\section*{Drain doping and peak-field reduction from readings of the peak field}

\subsection*{The data}

An $n$-channel model transistor with a supply voltage of $3.3$~V has a lightly doped arsenic extension between its channel and its heavily doped drain. At a fixed gate voltage it saturates at $V_{\mathrm{Dsat}}=0.5$~V. The excess voltage
\begin{equation}
V=V_{\mathrm{DS}}-V_{\mathrm{Dsat}}
\end{equation}
falls across a region around the junction of channel and extension, where the lateral field reaches its peak $E_m$. The table lists $E_m$ as a device calculation would report it. The values were made for this exercise and are rounded to three figures.

\begin{center}
\begin{tabular}{lccccc}
\hline
Reading $i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$V_{\mathrm{DS}}$ (V) & $1.7$ & $2.1$ & $2.5$ & $2.9$ & $3.3$\\
$E_m$ (kV/cm) & $209$ & $273$ & $326$ & $386$ & $434$\\
\hline
\end{tabular}
\end{center}

Each field is taken to carry an independent random error with zero mean and relative standard deviation $s=1\,\%$. The voltages carry no random error. The semiconductor has the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ with an assumed $\varepsilon_r=12$, and $q$ is the elementary charge.

The task is to infer the length $l$ over which the field rises in the channel, the donor density $N$ of the extension, and the factor by which the extension lowers the peak field, each with its error. All results belong to the model transistor. Answer each question before reading on.

\subsection*{From the parameters to the field}

Let $y$ run towards the drain from the point where the electrons reach their saturation velocity. Let $U(y)$ be the potential measured from its value at that point, and $E=dU/dy$ the magnitude of the lateral field, with $E(0)=E_{\mathrm{sat}}$.

In the channel we take the field to be uniform over a depth $x_j$, with no flux through the bottom of this layer. The electron and depletion charges per area are constant along $y$. At $y=0$ they are balanced by the flux through the gate oxide, of thickness $t_{\mathrm{ox}}$ and permittivity $\varepsilon_{\mathrm{ox}}$. Further on, the oxide voltage is smaller by $U$, and Gauss's law assigns the missing flux to the lateral field: $\varepsilon x_j\,dE/dy=\varepsilon_{\mathrm{ox}}U/t_{\mathrm{ox}}$. Hence
\begin{equation}
\frac{d^2U}{dy^2}=\frac{U}{l^2},\qquad
l^2=\frac{\varepsilon\,x_j t_{\mathrm{ox}}}{\varepsilon_{\mathrm{ox}}}.
\end{equation}

\begin{quote}
\textbf{Predict.} How much voltage has the channel taken up when the field has grown to $E_m$?
\end{quote}

The solution with $U(0)=0$ is $U=lE_{\mathrm{sat}}\sinh(y/l)$, so that $E=E_{\mathrm{sat}}\cosh(y/l)$. At the junction $E=E_m$, and $\cosh^2-\sinh^2=1$ gives the channel's share of the voltage,
\begin{equation}\label{eq:channel}
V_{\mathrm{ch}}=l\sqrt{E_m^2-E_{\mathrm{sat}}^2}\approx lE_m
\qquad (E_m\gg E_{\mathrm{sat}}).
\end{equation}

In the extension we take the arsenic donors to be uniform and singly ionised, and we neglect mobile charge and flux through the oxide. The field is continuous at the junction. The extension, of length $L_n$, is incompletely depleted, and its neutral remainder drops no voltage.

\begin{quote}
\textbf{Predict.} With which power of $E_m$ does the extension's share grow?
\end{quote}

Poisson's equation reads $dE/dy=-qN/\varepsilon$. The field falls linearly and vanishes after a distance $w=\varepsilon E_m/(qN)$. The area of this triangle is $E_mw/2$, which is quadratic in $E_m$. The two shares add up to
\begin{equation}\label{eq:balance}
V=lE_m+aE_m^2,\qquad a=\frac{\varepsilon}{2qN}.
\end{equation}
The positive root is
\begin{equation}\label{eq:peak}
E_m=\frac{qNl}{\varepsilon}\left(\sqrt{1+\frac{2\varepsilon V}{qNl^2}}-1\right),
\end{equation}
valid under the premises above, among them $E_m\gg E_{\mathrm{sat}}$ and $w<L_n$. For $N\to\infty$ at the same $l$ and $V$, the peak field tends to $E_0=V/l$. The lightly doped drain therefore multiplies the peak field by
\begin{equation}\label{eq:rho}
\rho=\frac{E_m}{E_0}=\frac{l}{l+w/2}=\frac{2}{1+\sqrt{1+4aV/l^2}}<1 .
\end{equation}

\subsection*{From the field to the parameters}

\begin{quote}
\textbf{Predict.} Which combination of the data gives a straight line when plotted against $E_m$? What would that line look like for $N\to\infty$?
\end{quote}

Divide Eq.~\eqref{eq:balance} by $E_m$:
\begin{equation}\label{eq:line}
z\equiv\frac{V}{E_m}=l+aE_m .
\end{equation}
The intercept is $l$, and the slope gives $N$. For $N\to\infty$ the line is horizontal.

Write $E_i$ for the five readings, $\bar E$ for their mean and $z_i=V_i/E_i$. Minimising $\sum_i(z_i-l-aE_i)^2$ gives the unweighted least-squares estimates
\begin{equation}\label{eq:fit}
l=\sum_i c_iz_i,\qquad a=\sum_i d_iz_i,
\end{equation}
with the coefficients
\begin{equation}
d_i=\frac{E_i-\bar E}{\sum_k(E_k-\bar E)^2},\qquad c_i=\frac15-\bar E\,d_i .
\end{equation}
These obey $\sum c_i=\sum d_iE_i=1$ and $\sum d_i=\sum c_iE_i=0$, so points that lie on a line return the intercept and slope of that line. The data give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $V_i$ (V) & $z_i$ (nm) & $c_i$ & $d_i$ (nm/V)\\
\hline
1 & $1.2$ & $57.42$ & $1.395$ & $-36.71$\\
2 & $1.6$ & $58.61$ & $0.739$ & $-16.56$\\
3 & $2.0$ & $61.35$ & $0.196$ & $0.13$\\
4 & $2.4$ & $62.18$ & $-0.419$ & $19.02$\\
5 & $2.8$ & $64.52$ & $-0.911$ & $34.13$\\
\hline
\end{tabular}
\end{center}

The ratio $z_i$ rises from each reading to the next, as Eq.~\eqref{eq:line} requires for finite $N$. The sums yield $l=50.6$~nm and $a=314$~nm$^2$/V, and thus
\begin{equation}
N=\frac{\varepsilon}{2qa}=1.06 \times 10^{18}\ \mathrm{cm^{-3}} .
\end{equation}
With these parameters Eq.~\eqref{eq:peak} reproduces the five readings with a largest deviation of $0.83\,\%$, which is less than $s$.

\subsection*{How random errors carry through}

Suppose that errors leave point $i$ at a height $r_i$ above the true line, so that $z_i=l+aE_i+r_i$. Insert this in Eq.~\eqref{eq:fit} and use the four sum rules. The estimates then differ from the true parameters by
\begin{equation}\label{eq:kernel}
\delta l=\sum_i c_ir_i,\qquad \delta a=\sum_i d_ir_i .
\end{equation}
To first order, $\delta N/N=-\delta a/a$.

\begin{quote}
\textbf{Predict.} A reading that is too high changes both coordinates of its point. Do the two changes add or cancel in $r_i$?
\end{quote}

Let the reading have the small relative error $e_i$. The ordinate $V_i/E_i$ falls by $(l+aE_i)e_i$. The abscissa grows by $E_ie_i$, which moves the point to where the line is higher by $aE_ie_i$. The two changes add:
\begin{equation}\label{eq:resid}
r_i=-\Lambda_ie_i,\qquad \Lambda_i=l+2aE_i .
\end{equation}
The length $\Lambda=l+2aE_m=l+w$ is the derivative $dV/dE_m$ of Eq.~\eqref{eq:balance}.

We work to first order in the $e_i$, so $c_i$, $d_i$ and $\Lambda_i$ may be evaluated with the readings and the fitted parameters. Independence means that the average of $e_ie_k$ is $s^2$ for $i=k$ and zero otherwise. Averaging the squares and the product of the two sums in Eq.~\eqref{eq:kernel} gives the variances and the covariance,
\begin{equation}\label{eq:cov}
\sigma_l^2=s^2\sum_ic_i^2\Lambda_i^2,\qquad
\sigma_a^2=s^2\sum_id_i^2\Lambda_i^2,\qquad
C=s^2\sum_ic_id_i\Lambda_i^2 .
\end{equation}

\begin{quote}
\textbf{Predict.} Which of $l$ and $N$ has the larger relative error? What is the sign of $C$?
\end{quote}

The sums give $\sigma_l=1.3$~nm, or $2.5\,\%$ of $l$, and $\sigma_a/a=13\,\%$. The doping therefore has the standard deviation $\sigma_N=1.3 \times 10^{17}$~cm$^{-3}$, and its relative error is more than ten times that of a reading. This amplification arises because the slope rests on a change of $z$ by $a(E_5-E_1)=7.1$~nm across the data, while each point scatters by $s\Lambda_i$, between $0.64$ and $0.78$~nm.

The covariance is negative, with the correlation coefficient $C/(\sigma_l\sigma_a)=-0.97$. Inserting $c_i=\frac15-\bar E\,d_i$ in Eq.~\eqref{eq:kernel} gives $\delta l=\bar r-\bar E\,\delta a$, where $\bar r$ is the mean of the $r_i$. At fixed $\bar r$, a steeper line therefore has a lower intercept at $E_m=0$.

The ratio $z=V/E_m$ is plotted against $E_m$ for the five readings, together with the fitted line and the horizontal line $z=l=50.6$~nm that a drain of unlimited doping would give. The curves on either side of the fit lie one standard deviation $\sigma_z=\sqrt{\sigma_l^2+2E_mC+E_m^2\sigma_a^2}$ of its height away from it, for $s=1\,\%$. Because $C$ is negative, this band is narrowest among the readings and widens to $\pm1.3$~nm at $E_m=0$, where the intercept is read off.

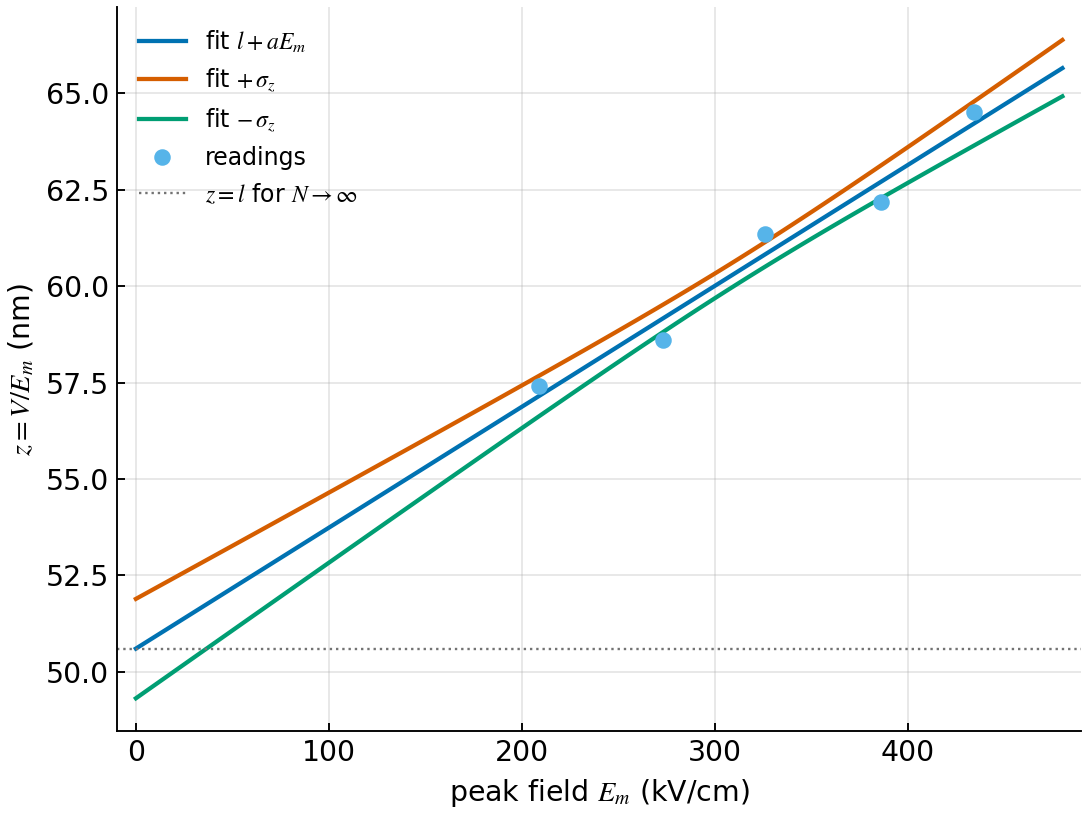

\subsection*{The peak-field reduction and its error}

At the supply voltage, Eq.~\eqref{eq:peak} gives $E_m=436$~kV/cm, against $E_0=553$~kV/cm for a drain of unlimited doping.

\begin{quote}
\textbf{Predict.} Does the error of $N$ make this fitted $E_m$ less certain than a single reading? Does the correlation help or harm the estimate of $\rho$?
\end{quote}

A quantity $f$ that changes by $\delta f=f_l\,\delta l+f_a\,\delta a$ has the variance
\begin{equation}\label{eq:prop}
\sigma_f^2=f_l^2\sigma_l^2+2f_lf_aC+f_a^2\sigma_a^2 .
\end{equation}
Varying Eq.~\eqref{eq:balance} at fixed $V$ gives $\Lambda\,\delta E_m+E_m\,\delta l+E_m^2\,\delta a=0$. Together with $\rho=lE_m/V$ this yields
\begin{equation}\label{eq:sens}
\frac{\delta E_m}{E_m}=-\frac{\delta l+E_m\,\delta a}{\Lambda},\qquad
\frac{\delta\rho}{\rho}=\frac{aE_m}{\Lambda}\left(\frac{2\,\delta l}{l}-\frac{\delta a}{a}\right).
\end{equation}
For $E_m$ the two coefficients have the same sign, so the negative covariance reduces the variance. The relative error is $0.74\,\%$, smaller than that of one reading. For $\rho$ they have opposite signs, and the covariance increases the variance. The result is
\begin{equation}
\rho=0.787\pm0.024,
\end{equation}
so the extension lowers the peak field by $21\,\%$.

To translate this into carrier heating, let the impact-ionisation coefficient depend on the local field as $\exp(-B/E)$, with an assumed $B=1500$~kV/cm. Its peak value is lowered by the factor $\exp G$, where
\begin{equation}
G=B\left(\frac1{E_m}-\frac1{E_0}\right)=\frac{BaE_m}{V},\qquad
\frac{\delta G}{G}=\frac{(l+aE_m)\,\delta a/a-\delta l}{\Lambda}.
\end{equation}
The second relation follows from $\delta G/G=\delta a/a+\delta E_m/E_m$ and Eq.~\eqref{eq:sens}. Equation~\eqref{eq:prop} then gives $G=0.73\pm0.09$, and the central value corresponds to a factor of $2.1$.

\subsection*{Errors shared by all readings}

\begin{quote}
\textbf{Predict.} If every field is wrong by the same factor $\kappa$, which of $l$, $N$ and $\rho$ is unaffected?
\end{quote}

The abscissae are multiplied by $\kappa$ and the ordinates by $1/\kappa$. The fit returns $l/\kappa$ and $a/\kappa^2$, and hence $\kappa^2N$. The ratio $a/l^2$ is unchanged, and by Eq.~\eqref{eq:rho} so is $\rho$.

\begin{quote}
\textbf{Predict.} If the value used for $V_{\mathrm{Dsat}}$ is too high by $\Delta$, is the inferred doping too high or too low?
\end{quote}

Every $V_i$ is too small by $\Delta$, so $r_i=-\Delta/E_i$. Since $\sum d_i=0$, we may subtract $1/\bar E$ from each $1/E_i$ in Eq.~\eqref{eq:kernel}, which gives
\begin{equation}
\delta a=-\Delta\sum_i\frac{d_i}{E_i}
=\frac{\Delta}{\bar E\sum_k(E_k-\bar E)^2}\sum_i\frac{(E_i-\bar E)^2}{E_i}.
\end{equation}
This is positive for $\Delta>0$: the line is too steep and the doping too low. An assumed offset $\Delta=20$~mV produces $\delta a/a=6.9\,\%$ and $\delta l=-1.4$~nm. Equation~\eqref{eq:cov} contains no part of this shift, because it was derived for independent errors.

\subsection*{Checking the premises}

The depleted length grows with $E_m$ and is therefore largest at the supply voltage, where $w=27.3$~nm. For an assumed extension length $L_n=80$~nm, the depletion is incomplete at all five voltages.

A uniform electron density $n$ in the extension replaces $N$ by $N-n$ in Poisson's equation, so the fit returns $N-n$. Assume a current per gate width $j=50$~A/m, spread over an assumed depth $x_j=100$~nm at an assumed drift velocity $v=10^{7}$~cm/s. Then $n=j/(qvx_j)=3.1 \times 10^{16}$~cm$^{-3}$. This is $3.0\,\%$ of the inferred doping and is smaller than $\sigma_N$.

For an assumed $E_{\mathrm{sat}}=40$~kV/cm, the lowest reading is $5.2$ times $E_{\mathrm{sat}}$. The approximation in Eq.~\eqref{eq:channel} changes the voltage there by $1.6\,\%$ of $V_1$.

\begin{quote}
\textbf{Predict.} Is the resulting relative error of the slope equally small?
\end{quote}

Keeping the square root of Eq.~\eqref{eq:channel} places the points at
\begin{equation}
r_i=-l\left(1-\sqrt{1-E_{\mathrm{sat}}^2/E_i^2}\right)
\end{equation}
relative to the line. The points at low field are lowered most, so the line tilts. With the fitted $l$, Eq.~\eqref{eq:kernel} gives $\delta l=-1.5$~nm and $\delta a/a=9.8\,\%$. The relative error of the slope is more than five times that of the voltage, and the shift lies between $\sigma_a/2$ and $\sigma_a$. For a transistor with this $E_{\mathrm{sat}}$, the straight-line fit would underestimate both $l$ and $N$.

The five readings were made from Eq.~\eqref{eq:peak} itself, with the assumed values $l=50$~nm and $N=10^{18}$~cm$^{-3}$, and were displaced and rounded so that each differs from the formula by less than the fraction $s$. The inferred length, $50.6$~nm, and the inferred doping, $1.06 \times 10^{18}$~cm$^{-3}$, each lie within one standard deviation of these values.